# Activity of an involatile alloy component from the vapour pressure of the other

In a binary solution of A and B, let B evaporate and let A stay in the condensed phase. The equilibrium pressure of B gives its activity coefficient $\gamma_B$ as a function of composition. With

$$h_B=\frac{\ln\gamma_B}{(1-x_B)^2}=\frac{\ln\gamma_B}{x_A^2},$$

the activity coefficient of A follows from the same data:

$$\boxed{\;\ln\gamma_A(x_A)=-x_Ax_B\,h_B(x_A)+\int_{x_A}^{1}h_B(u)\,du\;}\tag{1}$$

Here $u$ is the mole fraction of A as an integration variable. The sections below derive (1), examine its two ends, show how errors of the data pass through it, and apply it to a model Au–Cd alloy.

## Premises and conventions

1. The solution is a single phase at every composition from the one of interest up to pure A. Its composition is given by mole fractions with $x_A+x_B=1$.
2. Temperature $T$ and total pressure are the same for all compositions. An inert gas that does not dissolve in the alloy keeps the total pressure fixed while the pressure of B varies.
3. The gas is an ideal mixture, and B is present in it as single atoms. The pressure of A is set to zero.
4. Activities are $a_i=\gamma_ix_i$. For A the reference state is pure A in the phase of the solution, so $\gamma_A=1$ at $x_A=1$. For B it is pure condensed B at the same temperature and total pressure.
5. As a function of $x_A$, $\ln\gamma_B$ is continuously differentiable from the composition of interest up to and including $x_A=1$. In particular it has a finite value at infinite dilution of B, which is Henry's law.

The composition of interest has $x_A>0$. The limit $x_A\to0$ is taken separately and needs a further premise, stated there.

## From the gas to the activity coefficient of B

At equilibrium the chemical potential of B is equal in alloy and gas. For an ideal gas mixture,

$$\mu_B=\mu_B^{\text{gas}}(T)+RT\ln\frac{p_B}{p^\ominus},$$

where $p^\ominus$ is the standard pressure and $p_B$ the partial pressure of B over the alloy. Over pure B the same relation holds with the partial pressure $p_B^\circ$:

$$\mu_B^\circ=\mu_B^{\text{gas}}(T)+RT\ln\frac{p_B^\circ}{p^\ominus}.$$

The activity is defined by $\mu_B-\mu_B^\circ=RT\ln a_B$. Subtracting the two relations therefore gives

$$a_B=\frac{p_B}{p_B^\circ},\qquad \gamma_B=\frac{p_B}{x_B\,p_B^\circ}.\tag{2}$$

Each pair of composition and pressure thus supplies one value of $\gamma_B$ and one value of $h_B$.

## The Gibbs–Duhem relation for activity coefficients

The Gibbs energy of the solution is homogeneous of first degree in the amounts $n_A$ and $n_B$. Euler's theorem gives $G=n_A\mu_A+n_B\mu_B$, whose differential is

$$dG=n_A\,d\mu_A+n_B\,d\mu_B+\mu_A\,dn_A+\mu_B\,dn_B.$$

At fixed temperature and total pressure, $dG=\mu_A\,dn_A+\mu_B\,dn_B$ as well. The difference of the two expressions, divided by $n_A+n_B$, is

$$x_A\,d\mu_A+x_B\,d\mu_B=0.$$

Insert $d\mu_i=RT\,(d\ln x_i+d\ln\gamma_i)$. The mole fractions themselves contribute

$$x_A\,d\ln x_A+x_B\,d\ln x_B=dx_A+dx_B=0,$$

because their sum is constant. What remains is

$$d\ln\gamma_A=-\frac{x_B}{x_A}\,d\ln\gamma_B.\tag{3}$$

## The direct integral and its tail

Write $\ell(u)=\ln\gamma_B$ at mole fraction $u$ of A. Integrate (3) from pure A, where $\ln\gamma_A=0$, to the composition $x_A$. Exchanging the limits removes the minus sign:

$$\ln\gamma_A(x_A)=\int_{x_A}^{1}\frac{1-u}{u}\,\ell'(u)\,du.\tag{4}$$

As an area, this is the ratio $x_B/x_A$ plotted against $\ln\gamma_B$. The ratio grows without bound as $x_A\to0$, so the plotted curve has a divergent tail at the B-rich end.

A divergent curve can still enclose a finite area. To see when it does, suppose that the solution extends to pure B in the phase chosen as reference, so that $\ell(0)=0$. Suppose also that the slope of $\ln\gamma_A$ with respect to $x_A$ is bounded in magnitude by a constant $K$ near $x_A=0$. Relation (3), solved for the change of $\ln\gamma_B$ and integrated from pure B, gives

$$|\ell(u)|\le K\int_0^u\frac{v}{1-v}\,dv\le\frac{K}{1-u}\int_0^u v\,dv=\frac{K\,u^2}{2(1-u)}.$$

The second inequality uses $1/(1-v)\le1/(1-u)$ for $v\le u$. Hence $\ln\gamma_B$ vanishes at least as fast as $x_A^2$, and

$$|h_B(u)|\le\frac{K}{2(1-u)}.$$

Division by $x_A^2$ therefore leaves a function that is bounded near pure B. This is the reason for the square in the definition of $h_B$.

## Integration by parts

The derivative in (4) can be moved from $\ell$ to the ratio in front of it. Since

$$\frac{d}{du}\,\frac{1-u}{u}=\frac{d}{du}\left(\frac1u-1\right)=-\frac{1}{u^2},$$

integration by parts gives

$$\ln\gamma_A(x_A)=\left[\frac{1-u}{u}\,\ell(u)\right]_{x_A}^{1}+\int_{x_A}^{1}\frac{\ell(u)}{u^2}\,du.$$

At the upper limit the bracket is zero, because $1-u$ vanishes and $\ell(1)$ is finite by premise 5. The lower limit contributes with a minus sign:

$$\ln\gamma_A(x_A)=-\frac{x_B}{x_A}\,\ell(x_A)+\int_{x_A}^{1}\frac{\ell(u)}{u^2}\,du.\tag{5}$$

Now substitute $\ell(u)=u^2h_B(u)$. The first term becomes $-x_Ax_Bh_B(x_A)$ and the integrand becomes $h_B(u)$. This is result (1).

Differentiation confirms it. With a prime for the derivative with respect to $x_A$, and $x_B=1-x_A$,

$$(\ln\gamma_A)'=-(1-2x_A)h_B-x_Ax_Bh_B'-h_B=-2x_Bh_B-x_Ax_Bh_B'.$$

On the other side of (3),

$$-\frac{x_B}{x_A}\left(x_A^2h_B\right)'=-\frac{x_B}{x_A}\left(2x_Ah_B+x_A^2h_B'\right)=-2x_Bh_B-x_Ax_Bh_B'.$$

The two agree, and (1) gives $\ln\gamma_A=0$ at $x_A=1$ as the reference state requires.

## The two ends of the composition range

**Pure A.** Here $h_B(1)=\ln\gamma_B(1)$, the logarithm of the activity coefficient of B at infinite dilution. The integrand starts from a finite value.

**Infinite dilution of A.** Add the premise that the solution extends to $x_A\to0$ and that $h_B$ is continuous there. The first term of (1) then vanishes with $x_A$, and

$$\ln\gamma_A(0)=\int_0^1h_B(u)\,du.\tag{6}$$

The limiting activity coefficient of A is thus fixed by the mean of $h_B$ over the whole composition range.

## The pressure scale of B drops out

Let every value of $\ln\gamma_B$ be shifted by the same constant $\delta$. This happens if the pressure gauge has a constant relative error that does not affect $p_B^\circ$, or if a different reference state is chosen for B. By (5), the change of $\ln\gamma_A$ is

$$-\frac{x_B}{x_A}\,\delta+\delta\int_{x_A}^{1}\frac{du}{u^2}
=-\frac{1-x_A}{x_A}\,\delta+\left(\frac1{x_A}-1\right)\delta=0.\tag{7}$$

So for $x_A>0$ the activity of A does not depend on the reference state of B. Pure B may have another structure than the solution, or may be liquid while the solution is solid.

The cancellation requires the shift to be carried through both terms. A constant shift of $\ln\gamma_B$ adds $\delta/u^2$ to $h_B$, which is unbounded as $u\to0$. A bounded fitting function for $h_B$ over the full range therefore presupposes the reference state with $\gamma_B=1$ at pure B in the phase of the solution.

## How errors of the data pass through

Let $\varepsilon(u)$ be an error of $\ln\gamma_B$ that depends on composition, with $|\varepsilon|\le E$ from $x_A$ to 1. The two terms of (5) then give

$$|\Delta\ln\gamma_A|\le\frac{x_B}{x_A}E+E\int_{x_A}^{1}\frac{du}{u^2}=\frac{2x_B}{x_A}\,E.\tag{8}$$

This bound grows as $1/x_A$ towards pure B. Integration by parts alone does not remove that growth, because (4) and (5) are equal for the same function $\ell$.

The gain comes from treating $h_B$ as the bounded function that it was shown to be. If a curve for $h_B$ is in error by no more than $\eta$ from $x_A$ to 1, then (1) gives

$$|\Delta\ln\gamma_A|\le x_Ax_B\,\eta+(1-x_A)\,\eta=(1-x_A^2)\,\eta\le\eta.\tag{9}$$

The error of $\ln\gamma_A$ stays within that of $h_B$ at every composition, including $x_A\to0$. Near pure B a pressure error $\varepsilon$ enters a single value of $h_B$ as $\varepsilon/x_A^2$. Such a value therefore lies within $\eta$ of the true $h_B$ only if $|\varepsilon|\le\eta\,x_A^2$.

## Excess Gibbs energy from the same integral

The molar excess Gibbs energy, relative to the reference states of premise 4, is $G^E=RT(x_A\ln\gamma_A+x_B\ln\gamma_B)$. Insert (1) and $\ln\gamma_B=x_A^2h_B$:

$$\frac{G^E}{RT}=-x_A^2x_Bh_B+x_A\int_{x_A}^{1}h_B\,du+x_Bx_A^2h_B
=x_A\int_{x_A}^{1}h_B(u)\,du.\tag{10}$$

The terms without an integral cancel. One integration of $h_B$ thus supplies both $\ln\gamma_A$ and $G^E$. Unlike $\ln\gamma_A$, the excess energy does depend on the reference state of B: a shift $\delta$ of $\ln\gamma_B$ changes $G^E/RT$ by $x_B\delta$.

## Closed form for a linear $h_B$

Let $h_B=h_0+h_1x_B$ between pure A and the composition of interest. With $x_B$ as the integration variable,

$$\int_{x_A}^{1}h_B\,du=\int_0^{x_B}(h_0+h_1y)\,dy=h_0x_B+\tfrac12h_1x_B^2.$$

Equation (1) becomes

$$\ln\gamma_A=-(1-x_B)x_B(h_0+h_1x_B)+h_0x_B+\tfrac12h_1x_B^2.$$

The terms in $h_0$ add up to $h_0x_B^2$. Those in $h_1$ add up to $h_1\left(x_B^3-\tfrac12x_B^2\right)$. Hence

$$\ln\gamma_A=x_B^2\left[h_0+h_1\left(x_B-\tfrac12\right)\right].\tag{11}$$

For $h_1=0$ this is the regular solution, with $\ln\gamma_A=h_0x_B^2$ and $\ln\gamma_B=h_0x_A^2$.

## Numerical illustration: gold activity from cadmium pressure

Take a model Au–Cd alloy with A = Au and B = Cd at 700 K, for which premises 1 to 5 are assumed to hold. The Cd pressures in the table are made-up readings. The pressure over pure Cd is an assumed 340 Pa. All results belong to this model, not to the real alloy.

Equation (2) gives $\gamma_{Cd}$, and division of its logarithm by $x_{Au}^2$ gives $h_{Cd}$:

| $x_{Cd}$ | $p_{Cd}$ (Pa) | $\gamma_{Cd}$ | $h_{Cd}$ |
|---|---|---|---|
| 0.05 | 0.445 | 0.0262 | −4.04 |
| 0.10 | 1.22 | 0.0359 | −4.11 |
| 0.15 | 2.53 | 0.0496 | −4.16 |
| 0.20 | 4.66 | 0.0685 | −4.19 |
| 0.25 | 7.75 | 0.0912 | −4.26 |
| 0.30 | 12.4 | 0.122 | −4.30 |

**Fit.** The model takes $h_{Cd}=h_0+h_1x_{Cd}$ from pure Au to the last composition. Equal weight is given to each value of $\ln\gamma_{Cd}$, so the coefficients minimise

$$\sum_i\left[\ln\gamma_{Cd,i}-x_{Au,i}^2\,(h_0+h_1x_{Cd,i})\right]^2.$$

Let the matrix $M$ have the rows $(x_{Au,i}^2,\;x_{Au,i}^2x_{Cd,i})$, and let the column $Y$ contain the values $\ln\gamma_{Cd,i}$. Setting both derivatives of the sum to zero gives

$$\begin{pmatrix}h_0\\h_1\end{pmatrix}=(M^{T}M)^{-1}M^{T}Y.$$

The result is $h_0$ = −3.99 and $h_1$ = −1.04.

**Activity of gold.** At $x_{Cd}$ = 0.30 the integral of $h_{Cd}$ from $x_{Au}$ to 1 is −1.24, and the term $-x_{Au}x_{Cd}h_{Cd}$ is 0.904. Their sum is

$\ln\gamma_{Au}$ = −0.341, so $\gamma_{Au}$ = 0.711 and $a_{Au}=x_{Au}\gamma_{Au}$ = 0.498.

Equation (11) gives the same value, and so does numerical integration of the direct form (4) with the fitted $\ln\gamma_{Cd}$. By (10), the molar excess Gibbs energy is −5.07 kJ/mol.

Activity is plotted against $x_{Cd}$ for both components of the model alloy at 700 K, with $p_{Cd}^\circ$ = 340 Pa and the fitted $h_{Cd}$, together with the ideal values $a_i=x_i$. The gold curve, obtained from the cadmium pressures alone, falls increasingly below the ideal line as cadmium is added. The cadmium activity stays far below its own ideal line over the whole range of the readings.

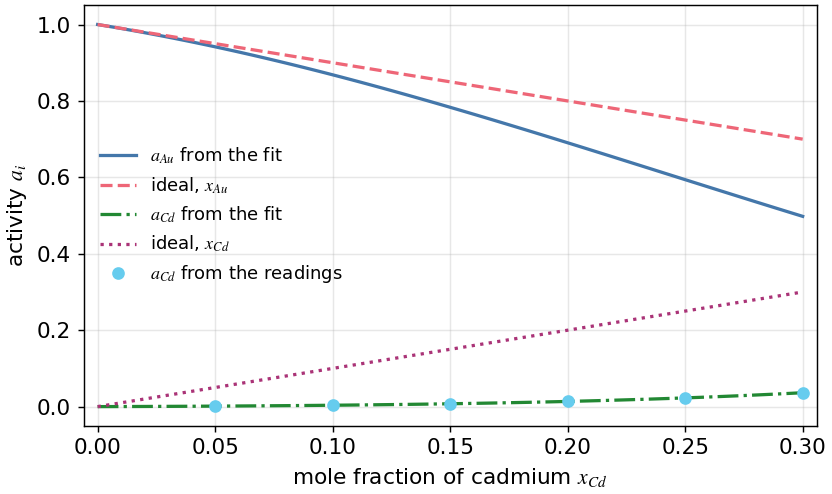

**Stretch without readings.** Between pure Au and the first reading the linear form is an extrapolation. By (4), this stretch contributes $\ln\gamma_{Au}$ at $x_{Cd}$ = 0.05, which is −0.00881. That is less than a tenth of the total in magnitude.

**Pressure scale.** Doubling $p_{Cd}^\circ$ at unchanged readings lowers every $\ln\gamma_{Cd}$ by $\ln2$. With this shift carried through both terms of (5) for the fitted curve, $\ln\gamma_{Au}$ keeps its value, as (7) requires.

**Error bound.** Every reading lies within 0.02 of the fitted $\ln\gamma_{Cd}$. Assume that the true curve of the model also stays within 0.02 of the fit, from pure Au to $x_{Cd}$ = 0.30. Then (8) limits the error of $\ln\gamma_{Au}$ to 0.0171, and the activity of gold lies between 0.490 and 0.507.